## Constraint count of a hydrogenated germanium network

### Premises and general statement

Consider a network of $N$ atoms, a fraction $x$ of them hydrogen and the rest germanium. Each Ge atom has four bonds that do not all lie in one plane. Each H atom has one bond, and that bond goes to a Ge atom. There are no dangling bonds and no H$_2$ molecules. The constraints are the bond lengths and the angles between bonds that meet at one atom. No constraint is assigned to dihedral angles or to distances between nonbonded atoms without a common neighbour. All statements about constraints refer to small displacements, in first order.

**Stretching.** A bond is shared by its two ends, so an atom with $r$ bonds is assigned $r/2$ length constraints. This gives two for Ge and one half for H.

**Bending.** The directions of $r$ bonds have $2r$ coordinates. For $r=2$ noncollinear bonds, or $r\ge3$ bonds that do not all lie in one plane, three combinations of them are common rotations, which change no angle, and every other combination changes some angle. Hence $2r-3$ independent angles remain, which is five for Ge. One of the six angles at a Ge atom is therefore fixed by the other five. An H atom has one bond and no angle at its own site, so its bending count is zero; the formula $2r-3$ does not apply to it.

The mean count per atom is

$$
c(x)=7(1-x)+\frac{x}{2}=7-\frac{13}{2}x .
$$

It equals the three coordinates per atom at

$$
c(x_c)=3\quad\Longrightarrow\quad x_c=\frac{8}{13}.
$$

Numerically, $x_c$ is 0.615. For $x<x_c$ the constraints outnumber the coordinates.

The hydrogen fraction $x$ runs from pure germanium to the composition of GeH$_4$ in the plot of the mean count $c(x)$ and its bending and stretching parts. The bending part falls more steeply than the stretching part, and their sum crosses the line of three coordinates per atom at $x_c$.

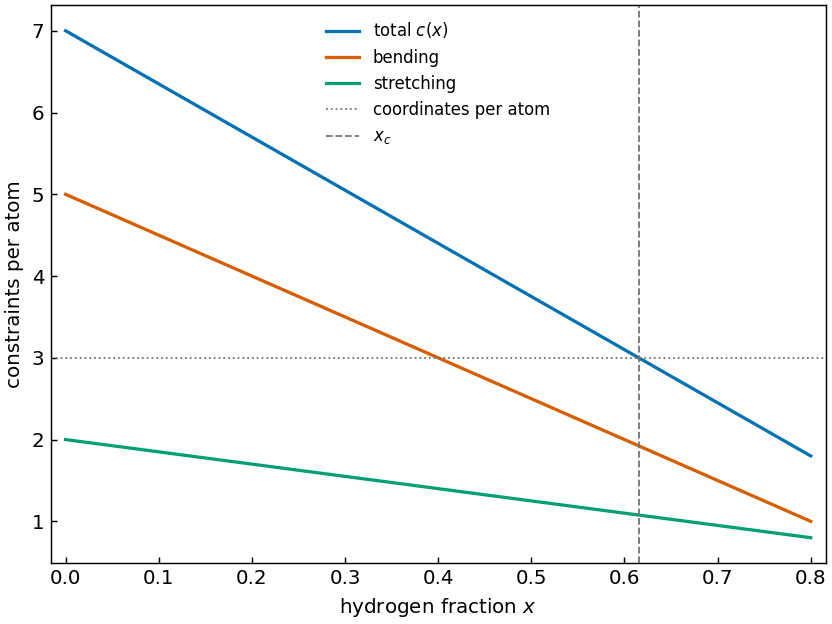

**What the count implies.** Let $N_c=cN$ be the number of constraints and let $\rho_c$ be the rank of the matrix that maps the $3N$ displacements to the changes of the $N_c$ constrained quantities. The number of zero modes is $F=3N-\rho_c$, and the number of redundant constraints is $\mathcal R=N_c-\rho_c$. Subtraction gives

$$
F-\mathcal R=3N-N_c=(3-c)N .
$$

A free, noncollinear cluster has six rigid motions, so $F\ge 6$. The count fixes the difference $F-\mathcal R$; the two numbers separately require the rank.

### The smallest cluster at the critical composition

The fraction $8/13$ is in lowest terms, so a cluster with exactly this composition has at least thirteen atoms. The smallest candidate is Ge$_5$H$_8$. A structure that satisfies the premises is a cage with two *heads* and three *bridges*. Each head is bonded to all three bridges and to one H atom. Each bridge is bonded to both heads and to two H atoms. There are six Ge–Ge bonds and eight Ge–H bonds, and every Ge atom is fourfold.

The count is

$$
N_c=5\cdot 7+8\cdot\tfrac12 ,
$$

which is 39, equal to $3N$. The general statement thus predicts $F=\mathcal R$. The rank will now be found in closed form.

**Geometry.** This is a model cluster. All Ge–Ge bonds have length $d$, which serves as the unit of length, and the three Ge–Ge bonds at each head are assumed to be mutually perpendicular. With the heads at $\sigma h\hat z$, $\sigma=\pm1$, and the bridges at $\rho\,\hat r_i$, where $\hat r_i$ points along the azimuth $\varphi_i=2\pi i/3$, these conditions give

$$
\rho^2=\frac23,\qquad h^2=\frac13 .
$$

The angle at a bridge has cosine $\rho^2-h^2=1/3$ and measures 70.5 degrees.

### Step 1: eliminate the hydrogen atoms

Let an H atom sit at distance $\ell$ from its Ge atom in the direction of the unit vector $\hat n$, and let $\hat e_1,\hat e_2$ be the directions of two Ge–Ge bonds at that Ge atom. The H atom brings three coordinates. It also brings three constraints: its bond length and its angles with $\hat e_1$ and $\hat e_2$. With the Ge atoms held still, a displacement $\mathbf u$ of the H atom changes the length and the two cosines by

$$
\hat n\cdot\mathbf u,\qquad
\frac{[\hat e_a-(\hat n\cdot\hat e_a)\hat n]\cdot\mathbf u}{\ell},\quad a=1,2 .
$$

The determinant of this $3\times3$ system is

$$
\Delta=\frac{\hat n\cdot(\hat e_1\times\hat e_2)}{\ell^2}.
$$

It is nonzero if the Ge–H bond lies outside the plane of the two Ge–Ge bonds. In the cage, the H atom on a head is placed on the outward threefold axis, and the two H atoms on a bridge are placed on opposite sides of its Ge–Ge–Ge plane. All eight determinants are then nonzero.

These choices use five angles at each Ge atom: at a head, three between Ge–Ge bonds and two with H; at a bridge, one between Ge–Ge bonds and four with H. The constraints among Ge atoms do not contain the H coordinates. The full matrix is therefore block triangular, and the H atoms contribute $3\cdot8$ to its rank. Each zero mode of the Ge skeleton extends to one zero mode of the whole cluster, because the H displacements follow uniquely.

What remains is a skeleton of five atoms with fifteen coordinates and fifteen constraints: six lengths, six head angles and three bridge angles.

### Step 2: the redundant constraints

Let $\mathbf p$ be the position and $\mathbf u$ the displacement of a skeleton atom. Define

$$
s_{i\sigma}=(\mathbf p_i-\mathbf p_\sigma)\cdot(\mathbf u_i-\mathbf u_\sigma),\quad
q_{ij}=(\mathbf p_i-\mathbf p_j)\cdot(\mathbf u_i-\mathbf u_j),\quad
q_0=(\mathbf p_+-\mathbf p_-)\cdot(\mathbf u_+-\mathbf u_-).
$$

The $s_{i\sigma}$ are the bond elongations. For the angles, use the change $g$ of the scalar product of the two bond vectors; at fixed bond lengths, $g=0$ is the same condition as a fixed angle. The law of cosines gives

$$
g_{\sigma,ij}=s_{i\sigma}+s_{j\sigma}-q_{ij},\qquad
g_i=s_{i+}+s_{i-}-q_0 .
$$

The redundancies can be read off.

1. All three bridge angles determine the same quantity $q_0$: two redundant constraints.
2. For each pair of bridges, the angles at the two heads determine the same $q_{ij}$: three redundant constraints.
3. The constraints now amount to the ten pair distances of five points. These obey one further linear relation.

To find that relation, give the bonds weight $w$, the head–head distance weight $w_0$ and the bridge–bridge distances weight $w_q$. The weighted sum of their changes vanishes for all displacements if the coefficient of each $\mathbf u$ vanishes. At a head this requires $3w+2w_0=0$, and at a bridge $2w+3w_q=0$. Hence

$$
6\sum_{i\sigma}s_{i\sigma}-9q_0-4\sum_{i<j}q_{ij}=0 .
$$

Replacing $q_0$ and $q_{ij}$ by averages over the equivalent angle expressions turns this into a relation among the original constraints:

$$
-\sum_{i\sigma}s_{i\sigma}+2\sum_{\sigma,\,i<j}g_{\sigma,ij}+3\sum_i g_i=0 .
$$

There are thus six independent relations, and the skeleton has rank at most nine. The stiffness spectrum shows that the rank is nine.

### Step 3: the spectrum in closed form

Assign to the skeleton the energy

$$
V=\frac{\kappa}{2}\left(\sum s_{i\sigma}^2+\sum g_{\sigma,ij}^2+\sum g_i^2\right)
$$

with one assumed stiffness $\kappa$ for all terms. The eigenvalues of the Hessian are $\kappa\lambda$. A displacement has $\lambda=0$ exactly when it violates no constraint, since $V$ is a sum of squares.

In each symmetry family below, $V=\frac{\kappa}{2}\,\mathbf y^{T}W\mathbf y$, where the few strains $\mathbf y=B\mathbf a$ depend linearly on orthonormal amplitudes $\mathbf a$. The nonzero eigenvalues of $B^{T}WB$ are those of $GW$, with $G=BB^{T}$.

**Breathing.** Take $\mathbf u_i=a\hat r_i$ and $\mathbf u_\sigma=\sigma b\hat z$, with strains $P=\rho a$ and $Q=hb$. Then $s=P+Q$, the head terms are $2Q-P$, and the bridge terms are $2P-2Q$. Thus

$$
V=\frac{\kappa}{2}\left[6(P+Q)^2+6(2Q-P)^2+3(2P-2Q)^2\right],\qquad
G=\begin{pmatrix}2/9&0\\0&1/6\end{pmatrix},
$$

$$
\lambda^2-\frac{37}{3}\lambda+\frac{76}{3}=0 .
$$

**Axial.** Take $\mathbf u_i=a\hat z$ and $\mathbf u_\sigma=b\hat z$, with strain $a-b$. Then $s_{i\sigma}=-\sigma h(a-b)$, the head terms are twice as large, and the bridge terms vanish. This gives $W=10$, $G=5/6$ and $\lambda=25/3$. The second mode of the family, $a=b$, is a translation.

**Tilt.** Take $\mathbf u_i=a\cos\varphi_i\,\hat z$ and $\mathbf u_\sigma=\sigma b\hat x$, with strain $w=ha+\rho b$. Then $s_{i\sigma}=-\sigma w\cos\varphi_i$ and $g_{\sigma,ij}=\sigma w\cos\varphi_k$, where $k$ is the third bridge; the bridge terms vanish. This gives $W=6$, $G=5/9$ and $\lambda=10/3$. The mode with $w=0$ is a rotation.

**Planar.** Take $\mathbf u_i=a\cos\varphi_i\,\hat r_i+t\sin\varphi_i\,\hat\varphi_i$ and $\mathbf u_\sigma=b\hat x$, with strains $X=a-b$ and $Y=a+t$. Then

$$
s_{i\sigma}=\rho X\cos\varphi_i,\quad g_i=2\rho X\cos\varphi_i,\quad
g_{\sigma,ij}=\rho\left(\tfrac32Y-X\right)\cos\varphi_k ,
$$

$$
W=\begin{pmatrix}8&-3\\-3&9/2\end{pmatrix},\qquad
G=\begin{pmatrix}7/6&2/3\\2/3&4/3\end{pmatrix},\qquad
\lambda^2-\frac{34}{3}\lambda+30=0 .
$$

The mode with $X=Y=0$ is a translation.

A rotation by $2\pi/3$ about $\hat z$ maps each tilt or planar mode to an independent mode with the same $\lambda$, so these eigenvalues are twofold. The last coordinate is the common rotation $\mathbf u_i=\hat\varphi_i$, with $\lambda=0$. The families contain $2+2+4+6+1$ modes, which exhausts the fifteen coordinates of the skeleton.

| Family | Nonzero $\lambda$ | Multiplicity of each | Zero modes |
|---|---:|---:|---:|
| Breathing | 2.60, 9.73 | 1 | 0 |
| Axial | 8.33 | 1 | 1 |
| Tilt | 3.33 | 2 | 2 |
| Planar | 4.21, 7.12 | 2 | 2 |
| Rotation about $\hat z$ | none | – | 1 |

Nine eigenvalues are positive and six vanish. The six zero modes are the rigid motions. With the hydrogen atoms restored, the rank is $3\cdot8+9$, or 33, and

$$
F=6,\qquad \mathcal R=6,\qquad F-\mathcal R=0=3N-N_c .
$$

### Comparison with the general statement

The cage reproduces $c(8/13)=3$ exactly. It also shows what equality means: the numbers of coordinates and constraints agree, while the cluster is rigid and carries six redundant constraints that balance its six rigid motions.

For a free cluster to have neither redundant constraints nor internal zero modes, the requirement is $F=6$, $\mathcal R=0$, and hence $N_c=3N-6$. Its composition must then be

$$
x_N=\frac{8}{13}\left(1+\frac{3}{2N}\right).
$$

For $N=5$ this is $4/5$, the composition of GeH$_4$. Its four lengths and five independent angles match its nine internal coordinates. For thirteen atoms the value is 0.686, above the hydrogen fraction of the cage. As $N\to\infty$ the correction from the rigid motions vanishes and $x_N\to8/13$.

The elimination of hydrogen gives a second check. If every Ge atom keeps at least two Ge neighbours, and its Ge–Ge bonds are noncollinear (for two) or not all in one plane (for three or more), the Ge skeleton has mean coordination and count

$$
\bar r_s=4-\frac{x}{1-x},\qquad c_s=\frac52\bar r_s-3 ,
$$

and therefore

$$
(1-x)(c_s-3)=4-\frac{13}{2}x=c-3 .
$$

Removing H changes the number of atoms and the number of constraints, but leaves the total excess of constraints over coordinates unchanged. The skeleton reaches balance at $\bar r_s=12/5$, which is again $x=8/13$.

### Hydrogenated amorphous germanium

Apply the premises to an amorphous germanium network with hydrogen fraction $x=$ 0.08. The results are:

| Quantity | Value |
|---|---:|
| Mean coordination, $4-3x$ | 3.76 |
| Constraints per atom, $c$ | 6.48 |
| Excess per atom, $c-3$ | 3.48 |
| Excess relative to $x=0$, $(c-3)/4$ | 0.870 |
| Distance to balance, $x_c-x$ | 0.535 |

The network is overconstrained. As a free cluster of $N$ atoms it has

$$
\mathcal R=(c-3)N+F\ \ge\ (c-3)N+6
$$

redundant constraints, so at least 3.48 of them per atom.

This bound does not exclude local zero modes. If the network contains a GeH$_3$ group, its three H atoms can turn together about the bond that joins the group to the network. All bond lengths and all angles between adjacent bonds stay fixed, so $F\ge7$ at the same $c$. The mean count establishes the surplus of constraints; the rank of the constraint matrix gives the number of zero modes, and the null space of this matrix consists of the zero modes themselves.